**Question.** I consider O-doped GaN grown at 1300 K with triply charged Ga vacancies in equilibrium. How does the electron density $n$ at growth temperature respond if I change one of these and hold the rest?

- (a) The donor density $N_D$ rises eightfold.
- (b) The Ga chemical potential falls by 0.1 eV.
- (c) The growth temperature rises by 100 K.

**Premises.** Each oxygen donor gives one electron. Holes, other defects and other vacancy charge states are left out. Vacancies are dilute, and electrons follow Boltzmann statistics in a parabolic band. With $E_0$ the vacancy formation energy when the Fermi level is at the band edge,

$$[V_{Ga}^{3-}]=N_s e^{-E_0/kT}\left(\frac{n}{N_c}\right)^3=\kappa n^3,\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

Neutrality then reads

$$N_D=n+3\kappa n^3 .$$

With $n_*=(3\kappa)^{-1/2}$ and $x=n/n_*$ this is $x+x^3=N_D/n_*$. For $N_D\gg n_*$ the cubic term dominates, and

$$n\simeq\left(\frac{N_D}{3\kappa}\right)^{1/3}.$$

So $n$ keeps rising with doping, but as a cube root.

**Reasoning first.**

(a) More donors raise $n$. The cube root turns a factor of 8 into 2.

(b) $E_0$ contains the Ga chemical potential with a plus sign, because the removed atom joins the Ga reservoir. Lowering it by $\delta$ multiplies $\kappa$ by $e^{\delta/kT}$, so $n$ falls, by the factor $\left(e^{-\delta/kT}\right)^{1/3}$ in the cube-root limit.

(c) I hold $E_0$ and $m^*$ fixed. Heating favours vacancies through $e^{-E_0/kT}$. It also raises $N_c$, which puts the Fermi level lower at given $n$ and penalises a defect that holds three electrons. Together,

$$\frac{d\ln\kappa}{d\ln T}=\frac{E_0}{kT}-\frac92 .$$

For my assumed $E_0$ = 0.2 eV, $E_0/kT$ is 1.79 at the start and decreases on heating. Hence $\kappa$ falls and $n$ rises.

The free-electron term corrects these sizes. Differentiating neutrality gives

$$\frac{\partial\ln n}{\partial\ln N_D}=\frac{1+x^2}{1+3x^2},\qquad \frac{\partial\ln n}{\partial\ln\kappa}=-\frac{x^2}{1+3x^2}.$$

The first slope lies between $\frac13$ and 1, so (a) must exceed its cube-root estimate. The second is smaller in magnitude than $\frac13$, so (b) and (c) must be weaker than their cube-root estimates.

**Now the calculation.** I start from $N_D$ = 10¹⁹ cm⁻³ and assume a site density $N_s$ = 4 × 10²² cm⁻³ and $m^*$ = 0.2 $m_e$. These give $\kappa$ = 8.08 × 10⁻³⁷ cm⁶ and $n_*$ = 6.42 × 10¹⁷ cm⁻³. The cubic has the real root

$$n=\frac{2n_*}{\sqrt3}\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3\sqrt3}{2}\frac{N_D}{n_*}\right)\right],$$

so the starting density is 1.52 × 10¹⁸ cm⁻³.

At what doping does the electron density stop following the donors one to one and go over to the cube root? The plot shows $n$ against $N_D$ at 1300 K, with $E_0$ = 0.2 eV and with $N_s$ and $m^*$ held at the values above. The two limits cross at $N_D=n_*$; the full curve bends from one to the other around this point and stays below both.

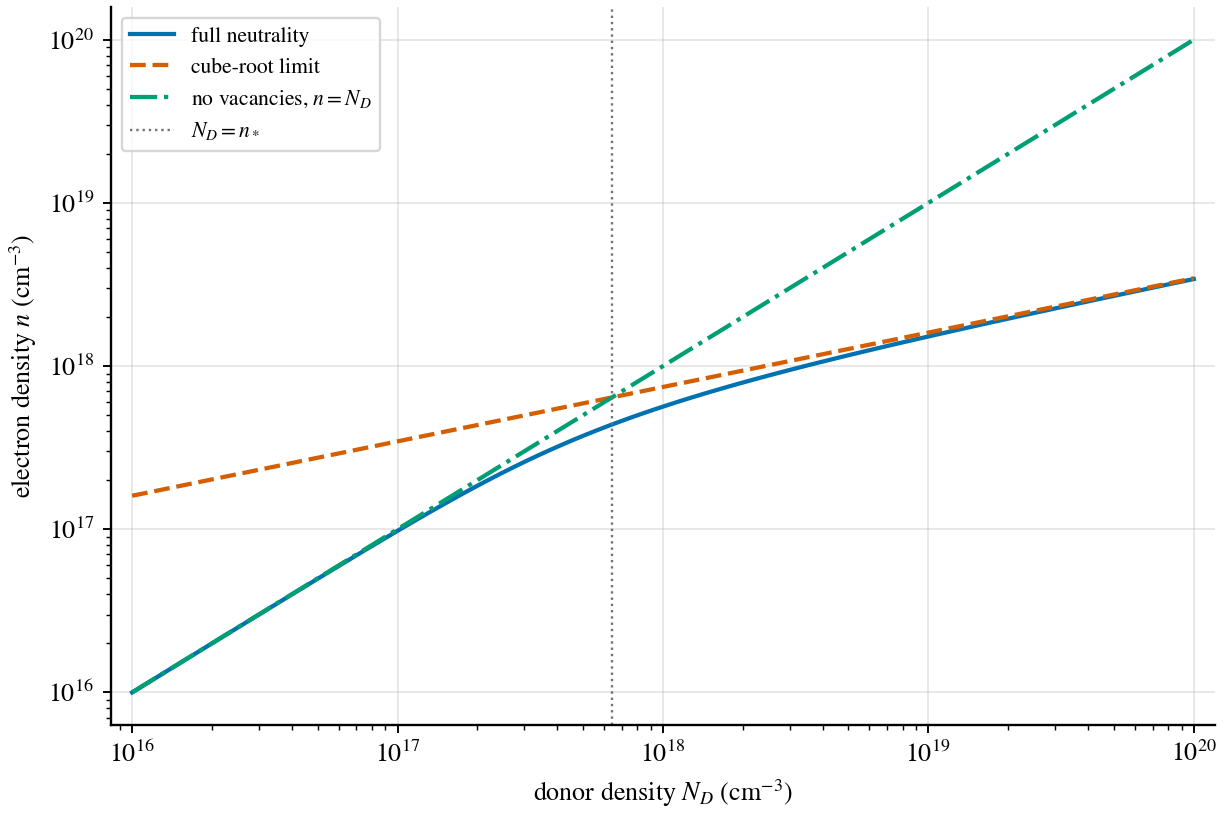

| Change | Cube-root factor in $n$ | Full factor in $n$ | New $n$ (cm⁻³) |
|---|---:|---:|---:|
| (a) more donors | 2 | 2.08 | 3.16 × 10¹⁸ |
| (b) lower Ga potential | 0.743 | 0.753 | 1.14 × 10¹⁸ |
| (c) hotter growth | 1.07 | 1.07 | 1.62 × 10¹⁸ |

The largest $n/N_c$ in the table is 0.16, in case (a).

**Answer.** The density rises in (a), falls in (b) and rises in (c), with the full factors above. These sizes belong to the model with its assumed parameters. The sign in (c) depends on $E_0$: if $E_0$ exceeded $\frac92kT$ throughout the temperature step, hotter growth would lower $n$.